**Student:** A source-drain pillar of height $H$, cross-section $A$ and resistivity $\rho$ has the end-to-end resistance $R_p=\rho H/A$. Why should it count as $R_p/3$ with a contact on top, and as $R_p/12$ with contacts on top and bottom?

**Lecturer:** Because the channel feeds the pillar from the side, so different heights carry different currents. Take a steady current, constant $\rho$ and $A$, and a potential that is uniform over each cross-section. The contacts cover the end faces and have no interface resistance. Consider the drain, and let $s=z/H$ be the scaled height above its bottom. Write the upward current in the pillar as $I_0f(s)$, where $I_0$ is the total channel current. The dissipation-equivalent resistance is the Joule power in the pillar divided by $I_0^2$:

$$R_d=R_p\int_0^1 f^2\,ds. \tag{1}$$

With a top contact and an insulated bottom, $f(0)=0$ and $f(1)=1$. Now assume uniform injection, $f'=1$, where the prime means $d/ds$. Then $f=s$ and $R_d=R_p/3$.

With both ends contacted at equal potential, the voltage drop $I_0R_p\int_0^1 f\,ds$ must vanish. Uniform injection then gives $f=s-1/2$ and $R_d=R_p/12$, a fourfold reduction.

**Student:** I object to $f'=1$. The current makes a voltage drop along the pillar. With a top contact, the bottom of the channel then has less voltage across it than the top, so it should deliver less current.

**Lecturer:** That is where the assumption enters: we prescribed $f$ before evaluating (1). To drop it we need a law for the channel. Let the channel be ohmic, conduct horizontally, and have its conductance spread evenly over the height. Let the device be mirror-symmetric, with identical source and drain pillars contacted at the same ends. Put opposite potentials on source and drain. By antisymmetry, the plane halfway along the channel is then at zero potential at every height.

Call $R_h$ the resistance of the half channel between that plane and an equipotential pillar. Let $u(s)$ be the potential of the plane minus that of the pillar. Ohm's law for the channel and for the pillar reads

$$I_0f'=\frac{u}{R_h},\qquad u'=R_pI_0f .$$

Eliminating $u$ gives

$$f''=\varepsilon f,\qquad \varepsilon=x^2=\frac{R_p}{R_h}. \tag{2}$$

Uniform injection is the limit $\varepsilon\to0$. For the top contact the solution is

$$f=\frac{\sinh xs}{\sinh x}=s+\frac{\varepsilon}{6}\,(s^3-s)+O(\varepsilon^2). \tag{3}$$

The injection $f'$ is proportional to $\cosh xs$, so it is larger at the top than at the bottom by the factor $\cosh x$.

**Student:** And what resistance do the terminals see?

**Lecturer:** From the middle plane to the contact it is $u(1)/I_0=R_hf'(1)=R_h\,x\coth x$. Subtract $R_h$, which would be there with a perfectly conducting pillar. What the one-sided pillar adds is

$$R_1=R_h\,(x\coth x-1). \tag{4}$$

Since $x\coth x=1+x^2/3-x^4/45+O(x^6)$,

$$R_1=\frac{R_p}{3}\left[1-\frac{\varepsilon}{15}+O(\varepsilon^2)\right]. \tag{5}$$

The first correction is negative: the current shifts toward the contact and travels through less of the pillar.

**Student:** I get something else. If I put (3) into (1), the cross term is $\frac{\varepsilon}{3}\int_0^1(s^4-s^2)\,ds=-2\varepsilon/45$. So

$$R_d=R_p\,\frac{\sinh 2x-2x}{4x\sinh^2x}=\frac{R_p}{3}\left[1-\frac{2\varepsilon}{15}+O(\varepsilon^2)\right]. \tag{6}$$

My correction is twice yours. One of us has lost a factor of two.

**Lecturer:** Both are right, but they are different quantities. You counted the heat in the pillar, and uneven injection also changes the heat in the channel. Divided by $I_0^2$, the power in the half channel is $R_h\int_0^1 f'^2\,ds$. The mean of $f'$ is 1, so this exceeds $R_h$ by

$$\Delta R_h=R_h\int_0^1(f'-1)^2\,ds .$$

From (3), $f'-1=\varepsilon\,(s^2/2-1/6)$ to first order. Hence, to leading order, $\Delta R_h=R_h\varepsilon^2/45=R_p\varepsilon/45$. The channel takes back half of the $2R_p\varepsilon/45$ that the pillar saves.

The balance holds at any $\varepsilon$. Integrating by parts and using (2),

$$R_h\int_0^1 f'^2\,ds+R_p\int_0^1 f^2\,ds=R_hf'(1),$$

which says $R_1=R_d+\Delta R_h$. With uniform injection $\Delta R_h$ vanishes and the two resistances coincide. Without it, (4) gives the voltage that the pillar costs and (6) gives the heat released in it.

**Student:** You still cut off a series. How do I know that the remainder does not outweigh your correction?

**Lecturer:** We can bound it. The partial-fraction expansion of the hyperbolic cotangent turns (4) into

$$R_1=R_p\sum_{n=1}^{\infty}\frac{2}{n^2\pi^2+\varepsilon}. \tag{7}$$

Each term falls as $\varepsilon$ grows, so $R_p/3$ is an upper bound. Now put $a=n^2\pi^2$ and use

$$\frac1{a+\varepsilon}=\frac1a-\frac{\varepsilon}{a^2}+\frac{\varepsilon^2}{a^2(a+\varepsilon)} .$$

The last term is positive and smaller than $\varepsilon^2/a^3$. The sums of $2/a$, $2/a^2$ and $2/a^3$ over $n$ are $1/3$, $1/45$ and $2/945$. Therefore, for every $\varepsilon>0$,

$$0<R_1-\frac{R_p}{3}\left(1-\frac{\varepsilon}{15}\right)<2\varepsilon^2R_p/945 . \tag{8}$$

**Student:** Does the factor of four survive?

**Lecturer:** As a limit. With equal-potential contacts at both ends, symmetry makes the vertical current vanish at mid-height. Each half is a one-sided pillar of resistance $R_p/2$ fed through $2R_h$, so its parameter is $\varepsilon/4$. The two halves are in parallel, and the added resistance is

$$R_2=R_h\left(\frac x2\coth\frac x2-1\right)=\frac{R_p}{12}\left[1-\frac{1}{15}\cdot\frac{\varepsilon}{4}+O(\varepsilon^2)\right]. \tag{9}$$

Dividing (5) by (9),

$$\frac{R_1}{R_2}=4\left[1-\frac{\varepsilon}{20}+O(\varepsilon^2)\right].$$

The same partial fractions give $R_2=R_p\sum_{n\ge1}2/(4n^2\pi^2+\varepsilon)$, which is the sum of the even terms of (7). Each odd term exceeds the even term after it, so $R_1>2R_2$. Also $4/(4n^2\pi^2+\varepsilon)>1/(n^2\pi^2+\varepsilon)$, so $R_1<4R_2$. The ratio lies between 2 and 4, and by (4) and (9) it tends to 2 as $\varepsilon\to\infty$.

**Student:** Give me numbers for a boron-doped germanium pillar with one contact.

**Lecturer:** Model the Ge:B pillar with an assumed resistivity of 0.0005 Ω cm, an assumed height of 60 nm and an assumed cross-section of 500 nm². Assume 1000 Ω for $R_h$. The results belong to this model and are not measured properties of Ge:B.

Then $R_p$ is 600 Ω and $\varepsilon$ is 0.60. Uniform injection gives 200.0 Ω. The first correction in (5) lowers this by 4.0 %, to 192.0 Ω. By (8) the remainder is below 0.46 Ω, and indeed the closed form (4) gives 192.4 Ω. Of that, 185.3 Ω is your pillar dissipation and 7.2 Ω is the extra dissipation in the channel.

A second contact would give 49.5 Ω, against 50.0 Ω for uniform injection. The reduction factor is 3.89.

**Student:** So the injection is uniform to a few percent?

**Lecturer:** No. The top injects 32 % more per unit height than the bottom. That contrast is $\cosh x-1$, which starts as $\varepsilon/2$, whereas the relative correction to $R_1$ starts as $\varepsilon/15$. The pillar carries the accumulated current $f$, whose end values stay fixed however the injection is distributed.

**Student:** But you chose the channel. What if it conducts much better?

**Lecturer:** Keep the pillar and assume 100 Ω for $R_h$, so that $\varepsilon$ is 6.0. Equation (4) now gives 148.6 Ω, which is 26 % below $R_p/3$. The first-order formula overshoots the reduction and gives 120.0 Ω, and the second contact gains a factor of 3.26.

The pillar by itself therefore does not decide whether injection may be taken as uniform; the ratio $R_p/R_h$ does. By (8), $R_1$ falls short of $R_p/3$ by less than a chosen fraction $\delta$ whenever $\rho H/A\le 15\,\delta\,R_h$.

Compare the exact $R_1$ with its first-order form and with the pillar's dissipation-equivalent resistance $R_d$, plotted against $\varepsilon$ for a top contact with $R_p$ fixed at 600 Ω. All three approach the uniform-injection value $R_p/3$ at small $\varepsilon$, and the gap that opens between the exact $R_1$ and $R_d$ is the channel's share $\Delta R_h$. The first-order formula still follows $R_1$ closely for our first channel, at $\varepsilon$ = 0.60, but falls well below it for the better one, at $\varepsilon$ = 6.0.

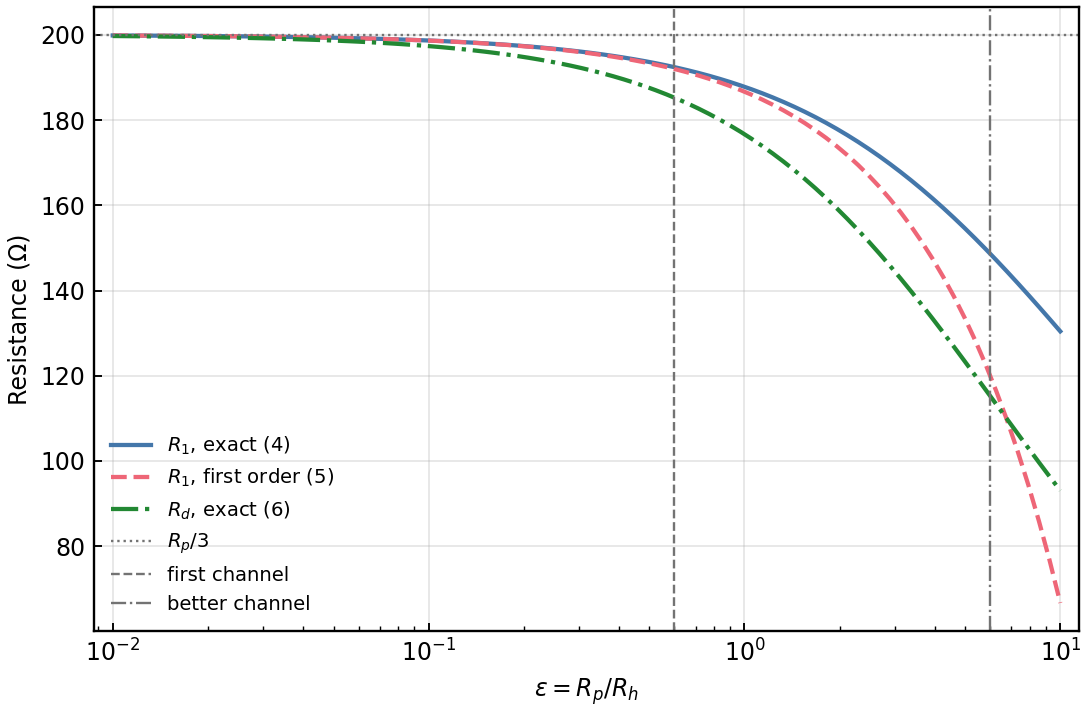

